# Purging isopropanol from a loaded wafer pod: a wrong time constant and its repair

**My first attempt, in Section 2, is wrong.** It leaves both faces of every wafer out of the adsorbing area and gives a purge time that is too short. I carry it through to its answer, find the contradiction in it, and then redo the balance with the wafers counted.

## 1. Premises and model

I want the time in which a clean purge lowers the isopropanol concentration in a polymer wafer carrier, the pod, from $C_0$ to a target $fC_0$. Here $C$ is the number of molecules per unit gas volume, $\Gamma$ is the number adsorbed per unit area, and $t$ runs from the start of the purge. The index w denotes the polymer wall with its wafer supports, and s denotes the wafer surface.

1. The gas is well mixed, including the gaps between wafers, so the same $C$ holds at every surface and at the outlet.
2. The purge gas enters free of isopropanol. It enters and leaves at the constant volume flow $Q$, taken at the pod's constant temperature and pressure.
3. Adsorption is linear, reversible and fast: each surface keeps its equilibrium coverage $\Gamma_i=K_iC$. The coefficient $K_i$ has the dimension of a length.
4. Isopropanol does not react, leak or dissolve into the bulk of the polymer.
5. At $t=0$ the gas and all surfaces are in equilibrium at $C_0$.

The pod holds $N$ wafers, which are discs of diameter $d$ and thickness $b$. Both faces of each wafer are open to the gas and have the same $K_\mathrm{s}$. I give the rims no adsorption capacity and the contacts with the supports no area.

The values marked as assumed are round parameters of a model pod. The numerical results belong to that model and are not properties of a particular polymer or wafer surface.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Volume of the empty pod | $V_0$ | 30 L | assumed |
| Polymer area | $A_\mathrm{w}$ | 0.8 m² | assumed |
| Wall coefficient | $K_\mathrm{w}$ | 0.5 m | assumed |
| Wafer coefficient | $K_\mathrm{s}$ | 0.1 m | assumed |
| Wafer thickness | $b$ | 0.8 mm | assumed |
| Wafer diameter | $d$ | 300 mm | given |
| Number of wafers | $N$ | 25 | given |
| Purge flow | $Q$ | 12 L/min | given |
| Initial concentration | $C_0$ | 1.0 × 10¹² cm⁻³ | given |
| Target fraction | $f$ | 0.01 | given |

One wafer face has the area $a=\pi d^2/4$, which is 0.0707 m². The free gas volume is

$$V=V_0-Nab, \tag{1}$$

or 28.6 L. Without adsorption the balance would be $V\,dC/dt=-QC$, with a time constant $V/Q$ of 2.38 min.

## 2. The wrong attempt

**The inventory (W1) is wrong, and so are the answers drawn from it.**

I picture the pod as a box with an adsorbing lining. Its surface is the polymer area, and the wafers enter through the gas they displace. I write the number of molecules in the pod as

$$n_\times=VC+A_\mathrm{w}\Gamma_\mathrm{w}=(V+K_\mathrm{w}A_\mathrm{w})\,C, \tag{W1}$$

where the cross marks a quantity of the wrong attempt. The outlet removes $QC$ molecules per unit time, so

$$(V+K_\mathrm{w}A_\mathrm{w})\frac{dC}{dt}=-QC. \tag{W2}$$

The solution that starts at $C_0$ is

$$C_\times(t)=C_0e^{-t/\tau_\times},\qquad \tau_\times=\frac{V+K_\mathrm{w}A_\mathrm{w}}{Q}. \tag{W3}$$

The wall term $K_\mathrm{w}A_\mathrm{w}$ is 400 L, which makes $\tau_\times$ equal to 35.7 min. Setting $C_\times=fC_0$ gives the purge time $t_\times=\tau_\times\ln(1/f)$.

**Wrong answer: the purge can stop after 164 min.**

To find how clean the wafers then are, I read their coverage from the isotherm, $\Gamma_\mathrm{s}=K_\mathrm{s}C_\times$. It appears to fall from 1.00 × 10¹³ cm⁻² to 1.00 × 10¹¹ cm⁻².

## 3. The symptom

### Molecules leave the wafers and never reach the outlet

By premise 4, every molecule that the pod loses passes through the outlet. According to (W3), the number that has passed by the time $t_\times$ is

$$\int_0^{t_\times}QC_\times\,dt=(1-f)\,C_0\,(V+K_\mathrm{w}A_\mathrm{w}),$$

which is 4.24 × 10¹⁷ molecules. The gas and the wall together have lost this same number, so they account for the whole outflow.

Yet I have just claimed that the wafer coverage fell by $(1-f)K_\mathrm{s}C_0$. Over $2N$ faces of area $a$, that is a further loss of

$$2Na\,(1-f)\,K_\mathrm{s}C_0,$$

or 3.50 × 10¹⁷ molecules. They are not in the gas, they are not on the wall, and they have not left. Of the total loss that my solution claims, 45.2 % has no destination. The attempt violates conservation of molecules.

### Loading the pod moves the time constant the wrong way

Putting (1) into (W3) shows the dependence on the load:

$$\tau_\times=\frac{V_0+K_\mathrm{w}A_\mathrm{w}}{Q}-N\,\frac{ab}{Q}.$$

Each added wafer shortens this time constant, whatever the value of $K_\mathrm{s}$. It is 35.83 min for the empty pod and 35.72 min for the full one.

I can find the required sign without solving a differential equation. A purge that ends with a clean pod carries out the whole initial inventory $n(0)$, so

$$Q\int_0^\infty C\,dt=n(0). \tag{2}$$

For an exponential decay the left side is $QC_0\tau$, and the time constant is therefore $n(0)/(QC_0)$. At fixed $C_0$, one more wafer displaces $abC_0$ molecules of vapour and brings $2aK_\mathrm{s}C_0$ adsorbed ones. The time constant must rise with the load if $2K_\mathrm{s}>b$. In my model $2K_\mathrm{s}/b$ is 250, so the attempt has the wrong sign for this trend.

## 4. The faulty line

The fault is in (W1), where I took the adsorbing surface to be the surface of the container. Equations (W2) and (W3) follow correctly from it. The area in the inventory has to include every surface that exchanges molecules with the gas, and the missing part is

$$A_\mathrm{s}=2Na=\frac{N\pi d^2}{2}. \tag{3}$$

This is 3.53 m², or 4.42 times the polymer area. I let the wafers follow the isotherm when I asked about their coverage, but gave them no capacity when I wrote the balance.

A check of dimensions cannot reveal the omission, because the missing term $K_\mathrm{s}A_\mathrm{s}$ is a volume like the two terms I kept. A check on the empty pod cannot reveal it either, because the missing term vanishes at $N=0$.

## 5. The mended derivation

The inventory has three parts, in the gas, on the wall and on the wafers:

$$n=VC+A_\mathrm{w}\Gamma_\mathrm{w}+A_\mathrm{s}\Gamma_\mathrm{s}. \tag{4}$$

Adsorption and desorption move molecules between these parts without changing the sum. The purge removes them, so

$$\frac{dn}{dt}=-QC. \tag{5}$$

With premise 3 the inventory becomes $n=V_\mathrm{eff}C$, where

$$V_\mathrm{eff}=V+K_\mathrm{w}A_\mathrm{w}+K_\mathrm{s}A_\mathrm{s}.$$

Each product $K_iA_i$ is the gas volume that would hold as many molecules as that surface does. Since $V_\mathrm{eff}$ is constant, (5) gives $dC/C=-Q\,dt/V_\mathrm{eff}$, and integration from $C_0$ yields

$$C(t)=C_0e^{-t/\tau},\qquad \boxed{\tau=\frac{V+K_\mathrm{w}A_\mathrm{w}+2NaK_\mathrm{s}}{Q}}. \tag{6}$$

This result holds under premises 1 to 5. It has the form $\tau=(V+KA)/Q$ if $A=A_\mathrm{w}+A_\mathrm{s}$ is the whole adsorbing area and $K=(K_\mathrm{w}A_\mathrm{w}+K_\mathrm{s}A_\mathrm{s})/A$ is the area-weighted coefficient. The time to reach the target is

$$t_f=\tau\ln(1/f). \tag{7}$$

The wafer term is 353 L and $V_\mathrm{eff}$ is 782 L. The time constant is 65.2 min, which is 27.4 times $V/Q$.

**Mended answer: the purge takes 300 min.**

All three parts of the inventory are proportional to $C$, so their shares stay fixed during the purge. The gas holds 3.66 %, the wall 51.1 % and the wafers 45.2 %.

### Both symptoms are gone

The total outflow is now $QC_0\tau=V_\mathrm{eff}C_0$, which equals the initial inventory, as (2) demands. The change of the time constant per wafer is

$$\tau(N+1)-\tau(N)=\frac{a\,(2K_\mathrm{s}-b)}{Q},$$

which is positive here and amounts to 70.4 s.

### What the premise on the rims costs

A rim has the area $\pi db$, a fraction $2b/d$ of the two faces. Giving the rims the coefficient $K_\mathrm{s}$ would raise the wafer term by 0.533 % and the time constant by 9.42 s.

### What "fast" has to mean

To see whether the wafer term depends on instantaneous exchange, I replace premise 3 by linear relaxation with times $\theta_\mathrm{w}\ne\theta_\mathrm{s}$:

$$\frac{d\Gamma_i}{dt}=\frac{K_iC-\Gamma_i}{\theta_i}.$$

Equations (4) and (5) still hold, and premise 5 still gives $n(0)=V_\mathrm{eff}C_0$. By (2), the area under the curve $C(t)/C_0$ therefore remains $\tau$ for any finite $\theta_i$.

For a mode proportional to $e^{-t/T}$, the relaxation law gives $\Gamma_i=K_iC\,T/(T-\theta_i)$. Substitution into (4) and (5) gives

$$Q=\frac{V}{T}+\frac{K_\mathrm{w}A_\mathrm{w}}{T-\theta_\mathrm{w}}+\frac{K_\mathrm{s}A_\mathrm{s}}{T-\theta_\mathrm{s}}. \tag{8}$$

This is a cubic equation in $T$, with one root in each of the two intervals between its three poles. Above the larger relaxation time, $\theta_\mathrm{max}$, the right side falls monotonically from infinity to zero, so the third root lies there and belongs to the slowest mode.

At that root the right side exceeds $V_\mathrm{eff}/T$, which requires $T>\tau$. At $T=\tau+\theta_\mathrm{max}$ each denominator is at least $\tau$ and the first is larger, so the right side is below $Q$. Hence

$$\tau<T<\tau+\theta_\mathrm{max}. \tag{9}$$

Exchange is thus fast enough for (6) to give the slowest time constant when $\theta_\mathrm{max}\ll\tau$. With assumed values of 30 s for the wall and 10 s for the wafers, the root of (8) exceeds $\tau$ by 19.9 s. Finite exchange rates lengthen the slowest time constant.

## 6. The size of the error

I define the ratio of the omitted capacity to the capacity I kept:

$$\varepsilon=\frac{K_\mathrm{s}A_\mathrm{s}}{V+K_\mathrm{w}A_\mathrm{w}}.$$

Comparing (W3) with (6) and (7) gives

$$\frac{\tau}{\tau_\times}=\frac{t_f}{t_\times}=1+\varepsilon,\qquad \frac{t_f-t_\times}{t_f}=\frac{\varepsilon}{1+\varepsilon}. \tag{10}$$

In the model pod $\varepsilon$ is 0.825. The wrong purge time is short by 136 min, or 45.2 % of the required time. This fraction is the wafers' share of the inventory, and it is also the fraction of molecules that went missing in Section 3.

If I stop the purge at $t_\times$, equation (6) leaves the concentration $C_0f^{1/(1+\varepsilon)}$. Relative to the target,

$$\frac{C(t_\times)}{fC_0}=f^{-\varepsilon/(1+\varepsilon)}. \tag{11}$$

The concentration is 8.01 times the target. The wafer coverage is too high by the same factor: 8.01 × 10¹¹ cm⁻² in place of 1.00 × 10¹¹ cm⁻². Neither $Q$ nor $C_0$ appears in (10) or (11), so planning with a larger flow leaves both relative errors unchanged. A smaller $f$ increases the factor in (11).

The gap between the wrong decay (W3) and the mended decay (6) widens steadily when $C/C_0$ is plotted against time on a logarithmic concentration axis, here for $N$ = 25 wafers, $K_\mathrm{s}$ = 0.1 m and $Q$ = 12 L/min. The wrong line meets the target at 164 min, where the mended line is still higher by the factor 8.01. The mended line reaches the target only at 300 min.

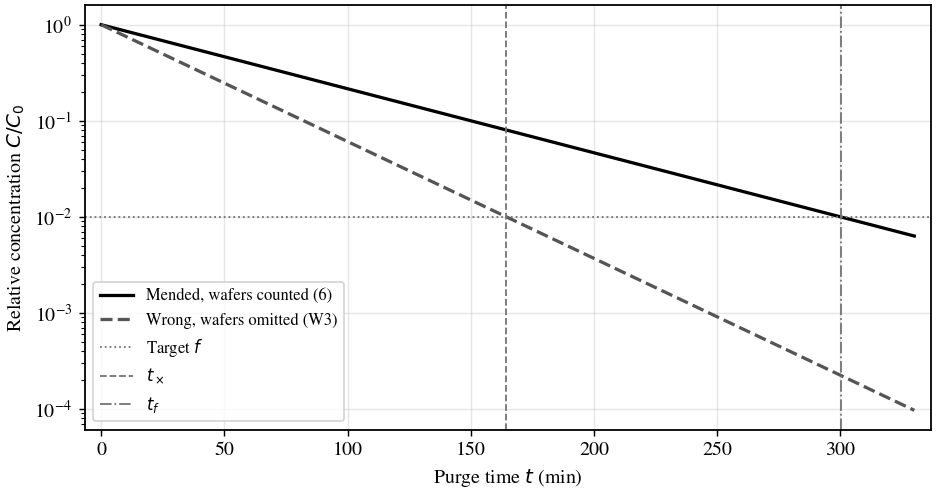

Counting one face per wafer restores half of the missing capacity. The table compares the possible counts, with the last column evaluated from (6) at each predicted stopping time.

| Capacity counted | Volume (L) | Time constant (min) | Predicted purge time (min) | Concentration left, over target |
|---|---|---|---|---|
| Gas alone (wrong) | 28.6 | 2.38 | 11.0 | 84.5 |
| Gas and wall (wrong, Section 2) | 429 | 35.7 | 164 | 8.01 |
| Gas, wall, one face per wafer (wrong) | 605 | 50.4 | 232 | 2.83 |
| Gas, wall, both faces | 782 | 65.2 | 300 | 1 |

The error depends on the assumed wafer coefficient, so I repeat the calculation with a smaller assumed value and with $K_\mathrm{s}=K_\mathrm{w}$. The wrong attempt predicts 164 min in all three cases.

| $K_\mathrm{s}$ (m) | $\varepsilon$ | Required purge time (min) | Shortfall of $t_\times$ (%) | Concentration at $t_\times$, over target |
|---|---|---|---|---|
| 0.01 | 0.0825 | 178 | 7.62 | 1.42 |
| 0.1 | 0.825 | 300 | 45.2 | 8.01 |
| 0.5 | 4.12 | 843 | 80.5 | 40.7 |

By (10), the shortfall stays below a tolerance $\delta$ if

$$K_\mathrm{s}<\frac{\delta}{1-\delta}\,\frac{V+K_\mathrm{w}A_\mathrm{w}}{A_\mathrm{s}}.$$

For a tolerance of 10 % the limit is 0.0135 m, which is 2.69 % of the wall coefficient. My assumed $K_\mathrm{s}$ exceeds this limit. To reach the target in the model pod I can purge for 300 min at the given flow, or keep the 164 min and raise the flow to $(1+\varepsilon)Q$, which is 21.9 L/min.